\section*{Electron-number errors caused by read noise}

A jot of a quanta image sensor holds a whole number $n$ of electrons, and its readout returns a continuous voltage. Rounding that voltage back to a whole number goes wrong whenever the noise carries the reading past a rounding boundary. This guide derives the probability of that event, first for a fixed $n$ and then for a random exposure. At each point marked \textbf{Predict}, write down your own answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The jot holds $n$ electrons during the readout, with $n=0,1,2,\dots$
\item The output voltage is linear in $n$, with a known offset $V_0$ and a known conversion gain $G>0$ in volts per electron:
\begin{equation}
V = V_0 + G\,n + v .
\end{equation}
\item The noise voltage $v$ is Gaussian with mean zero and standard deviation $\sigma_V$, and its distribution does not depend on $n$.
\item The reading is rounded to the nearest integer, a half-integer is rounded up, and a negative result is replaced by zero. The rounding has no upper limit.
\end{enumerate}

The quantity to be recovered is the electron number. If each detected photon supplies one electron and no electron comes from elsewhere, $n$ is also the number of detected photons, and every rate below applies to that number as well.

\textbf{Predict.} Which combination of $V$, $V_0$ and $G$ turns the voltage into a reading centred on $n$, and what is its standard deviation?

Subtract the offset and divide by the gain:
\begin{equation}
x = \frac{V-V_0}{G} = n + r, \qquad r=\frac{v}{G}.
\end{equation}
A Gaussian variable divided by a constant stays Gaussian, and its standard deviation is divided by the same constant. So $r$ has mean zero and standard deviation
\begin{equation}
s=\frac{\sigma_V}{G},
\end{equation}
which is the read noise in electrons rms. Both $x$ and $s$ are treated as pure numbers that count electrons. The probability density of the reading, given $n$, is
\begin{equation}
p(x\,|\,n)=\frac{1}{\sqrt{2\pi}\,s}\,\exp\!\left[-\frac{(x-n)^2}{2s^2}\right].
\label{eq:density}
\end{equation}

\subsection*{2. Why the nearest permitted integer}

\textbf{Predict.} A reading $x$ has arrived. Which $n$ makes this reading most probable?

In Eq.~(\ref{eq:density}) the prefactor does not contain $n$, and the exponential falls as $(x-n)^2$ grows. The density is therefore largest for the permitted $n$ closest to $x$. For positive $x$ this is the nearest integer. For negative $x$ it is zero, since zero is the smallest permitted number. The rule of premise 4 is thus the maximum-likelihood rule for this noise.

Call the assigned number $\hat n$. Written as intervals, the rule reads
\begin{equation}
\hat n = 0 \ \text{ if } x<\tfrac12, \qquad
\hat n = k \ \text{ if } k-\tfrac12\le x<k+\tfrac12 \quad (k\ge 1).
\label{eq:rule}
\end{equation}
The interval for zero extends to $-\infty$, because every reading that would round to a negative integer is sent to zero. Clipping $x$ before rounding gives the same intervals: a negative $x$ becomes zero and stays zero.

\subsection*{3. The error event for one or more electrons}

Take $n\ge1$ first.

\textbf{Predict.} Express the event $\hat n\neq n$ as a condition on the noise $r$ alone. Does $n$ survive in that condition?

By Eq.~(\ref{eq:rule}) the assignment is correct when $n-\tfrac12\le x<n+\tfrac12$. Insert $x=n+r$ and subtract $n$ throughout:
\begin{equation}
-\tfrac12\le r<\tfrac12 .
\end{equation}
The number $n$ has dropped out. By premise 3 the distribution of $r$ does not depend on $n$ either, so the error probability is the same for every $n\ge1$. Call it $\varepsilon$.

The clipping does not change this probability. It acts on readings that would round to a negative integer. For $n\ge1$ such a reading is wrong before the clipping, and it is still wrong afterwards, because it is then assigned to zero and $n$ is not zero.

The error event consists of two separate tails, $r<-\tfrac12$ and $r\ge\tfrac12$. The density of $r$ is even, and a single point carries no probability, so the two tails have equal weight:
\begin{equation}
\varepsilon = 2\int_{1/2}^{\infty}\frac{1}{\sqrt{2\pi}\,s}\,e^{-r^2/(2s^2)}\,dr .
\label{eq:tails}
\end{equation}

\subsection*{4. From the Gaussian tail to the error function}

The complementary error function is defined by
\begin{equation}
\operatorname{erfc}(u)=\frac{2}{\sqrt{\pi}}\int_u^\infty e^{-t^2}\,dt .
\end{equation}

\textbf{Predict.} Which substitution turns the exponent of Eq.~(\ref{eq:tails}) into $-t^2$, and where does the lower limit go?

Set $r=\sqrt2\,s\,t$. Then $r^2/(2s^2)=t^2$ and $dr=\sqrt2\,s\,dt$, and the lower limit $r=\tfrac12$ becomes
\begin{equation}
u=\frac{1}{2\sqrt2\,s}.
\end{equation}
The factors in front combine as
\begin{equation}
2\cdot\frac{1}{\sqrt{2\pi}\,s}\cdot\sqrt2\,s=\frac{2}{\sqrt\pi},
\end{equation}
which is the prefactor in the definition of $\operatorname{erfc}$. Hence
\begin{equation}
\boxed{\;P(\hat n\ne n\,|\,n)=\varepsilon=\operatorname{erfc}\!\left(\frac{1}{2\sqrt2\,s}\right),\qquad n\ge1.\;}
\label{eq:main}
\end{equation}

\subsection*{5. The empty jot}

\textbf{Predict.} For $n=0$, which of the two tails still produces an error?

With $n=0$ the reading is $x=r$. By Eq.~(\ref{eq:rule}) every reading below $\tfrac12$ is assigned to zero, which is correct. The lower tail has become harmless, and the upper tail remains. It carries half of the weight in Eq.~(\ref{eq:tails}):
\begin{equation}
\boxed{\;P(\hat n\ne 0\,|\,0)=\frac{\varepsilon}{2}=\frac12\operatorname{erfc}\!\left(\frac{1}{2\sqrt2\,s}\right).\;}
\label{eq:zero}
\end{equation}
The factor one half comes from the clipping. If negative integers were kept as results, a reading below $-\tfrac12$ would count as an error too, and the empty jot would have the full rate $\varepsilon$.

\subsection*{6. Two limits as a check}

\textbf{Predict.} What must $\varepsilon$ become when the noise vanishes, and when it grows without bound?

For $s\to0$ the argument $u$ tends to infinity, and $\operatorname{erfc}(u)\to0$: no reading leaves its interval. For $s\to\infty$ the argument tends to zero, and $\operatorname{erfc}(0)=1$. The readings then spread over so wide a range that an interval of unit length captures a vanishing share of them. In the same limit the empty jot has the error probability $\tfrac12$, because half of all readings are negative and are clipped to the correct value.

\subsection*{7. How far off is a wrong number?}

Errors can be sorted by their distance from the true number. Let $k\ge1$.

\textbf{Predict.} Which boundary must the reading cross to be assigned $n+k$ or more?

The lower edge of the interval for $n+k$ lies at $n+k-\tfrac12$, so the noise must satisfy $r\ge k-\tfrac12$. The substitution of Section 4, with this new lower limit and a single tail, gives
\begin{equation}
P(\hat n\ge n+k\,|\,n)=\frac12\operatorname{erfc}\!\left(\frac{2k-1}{2\sqrt2\,s}\right).
\label{eq:upward}
\end{equation}
The probability of the particular result $n+k$ is the difference between two successive values:
\begin{equation}
P(\hat n=n+k\,|\,n)=\frac12\left[\operatorname{erfc}\!\left(\frac{2k-1}{2\sqrt2\,s}\right)-\operatorname{erfc}\!\left(\frac{2k+1}{2\sqrt2\,s}\right)\right].
\label{eq:neighbour}
\end{equation}
Downward errors of at least $k$ have the same probability as in Eq.~(\ref{eq:upward}) if $n\ge k$. If $n<k$ they cannot occur, since no assigned number is negative.

Put $k=2$ to obtain the errors that miss by two or more. For $n\ge2$ both directions contribute, and the total is
\begin{equation}
\varepsilon_2=\operatorname{erfc}\!\left(\frac{3}{2\sqrt2\,s}\right).
\label{eq:two}
\end{equation}
For $n=0$ and $n=1$ the upward direction alone contributes, and the total is $\varepsilon_2/2$. Comparing with Eqs.~(\ref{eq:main}) and~(\ref{eq:zero}), the share of such errors among all errors is $\varepsilon_2/\varepsilon$ for $n=0$ and for $n\ge2$, and half of that for $n=1$.

\subsection*{8. How strongly the rate depends on the noise}

\textbf{Predict.} If $s$ falls by a small fraction, does $\varepsilon$ fall by the same fraction, a smaller one or a larger one?

Differentiate Eq.~(\ref{eq:main}) with the chain rule. From the definition, $d\operatorname{erfc}(u)/du=-(2/\sqrt\pi)\,e^{-u^2}$. Further, $du/ds=-1/(2\sqrt2\,s^2)$ and $u^2=1/(8s^2)$. The two minus signs cancel:
\begin{equation}
\frac{d\varepsilon}{ds}=\frac{1}{\sqrt{2\pi}\,s^2}\,e^{-1/(8s^2)} .
\end{equation}
This is positive, so $\varepsilon$ rises steadily with $s$. The ratio of the fractional changes is
\begin{equation}
\gamma=\frac{s}{\varepsilon}\frac{d\varepsilon}{ds}=\frac{e^{-1/(8s^2)}}{\sqrt{2\pi}\,s\,\varepsilon}.
\label{eq:gamma}
\end{equation}

An upper bound on $\varepsilon$ turns this into a lower bound on $\gamma$. Within the integral for $\operatorname{erfc}(u)$ the variable satisfies $t\ge u>0$. Multiplying the integrand by $t/u\ge1$ therefore enlarges the integral, and the new integral is elementary:
\begin{equation}
\operatorname{erfc}(u)<\frac{2}{\sqrt\pi\,u}\int_u^\infty t\,e^{-t^2}\,dt=\frac{e^{-u^2}}{\sqrt\pi\,u}.
\end{equation}
With $u=1/(2\sqrt2\,s)$ this becomes
\begin{equation}
\varepsilon<\sqrt{\frac{8}{\pi}}\;s\,e^{-1/(8s^2)} .
\label{eq:bound}
\end{equation}
Insert the bound in the denominator of Eq.~(\ref{eq:gamma}). The exponentials cancel, and $\sqrt{2\pi}\sqrt{8/\pi}=4$, so that
\begin{equation}
\gamma>\frac{1}{4s^2}.
\label{eq:gammabound}
\end{equation}
For $s<\tfrac12$ the right-hand side exceeds one. In that range a small fractional cut in the noise brings a larger fractional cut in the error rate.

\subsection*{9. A random exposure}

So far $n$ was fixed. Now add a premise: over many exposures $n$ follows a Poisson distribution with mean $H$, and the read noise is independent of $n$.

\textbf{Predict.} The error rate has two values, one for the empty jot and one for all others. What weights do they receive?

The Poisson probability of an empty jot is $e^{-H}$, and the probability of one or more electrons is $1-e^{-H}$. The law of total probability gives
\begin{equation}
\bar\varepsilon=e^{-H}\,\frac{\varepsilon}{2}+\left(1-e^{-H}\right)\varepsilon
=\left(1-\tfrac12e^{-H}\right)\varepsilon .
\label{eq:average}
\end{equation}
For $H\to0$ every jot is empty and the mean rate is $\varepsilon/2$. For $H\to\infty$ empty jots disappear and the mean rate is $\varepsilon$. At every finite positive exposure it lies between these values.

\subsection*{10. Illustration: a CMOS quanta image sensor jot}

Take a jot with a read noise of $s=0.20$ electron rms that meets the premises above.

\textbf{Predict.} How many standard deviations separate a correct mean reading from the nearest rounding boundary?

The boundary is half an electron away, which is $1/(2s)=2.50$ standard deviations. The argument of the error function is smaller by the factor $\sqrt2$, so $u=1.768$. Equations~(\ref{eq:main}) and~(\ref{eq:zero}) then give
\begin{equation}
\varepsilon=1.24\,\%\quad(n\ge1),\qquad
\frac{\varepsilon}{2}=0.621\,\%\quad(n=0).
\end{equation}
By Eq.~(\ref{eq:two}), the share of errors that miss by two or more electrons is below one millionth, so a wrong assignment here is almost certainly off by one.

Let the sensor be lit evenly with a mean of $H=1$ electron per jot and exposure. Equation~(\ref{eq:average}) gives a mean error rate of 1.01~\%. Among 10000 such jots, the expected number of wrong assignments in one exposure is 101.

Finally, ask what noise would bring $\varepsilon$ down to 0.1~\%. Equation~(\ref{eq:gamma}) gives $\gamma=7.06$ at the present noise, above the bound $1/(4s^2)=6.25$ of Eq.~(\ref{eq:gammabound}). Because $\gamma$ itself changes with $s$, the target is found by solving Eq.~(\ref{eq:main}) for $s$, which has one solution since $\varepsilon$ rises steadily with $s$. The result is a read noise of 0.152 electron rms.

How low must the read noise be to reach a given error rate? The figure plots the error probabilities of Eqs.~(\ref{eq:main}) and~(\ref{eq:zero}) against $s$, with a logarithmic vertical axis. The curve for $n\ge1$ crosses the target of 0.1~\% at $s=0.152$, the curve for the empty jot lies a factor of two lower throughout, and both fall ever more steeply as the noise decreases.

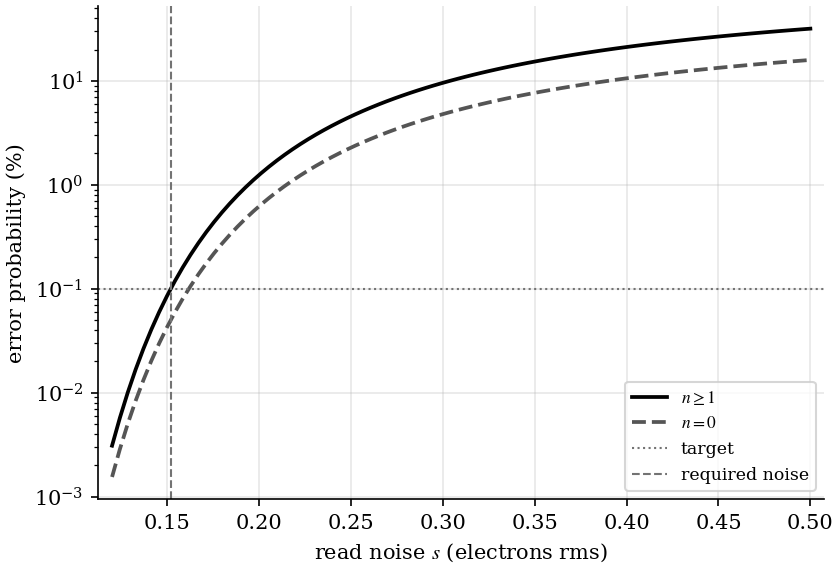

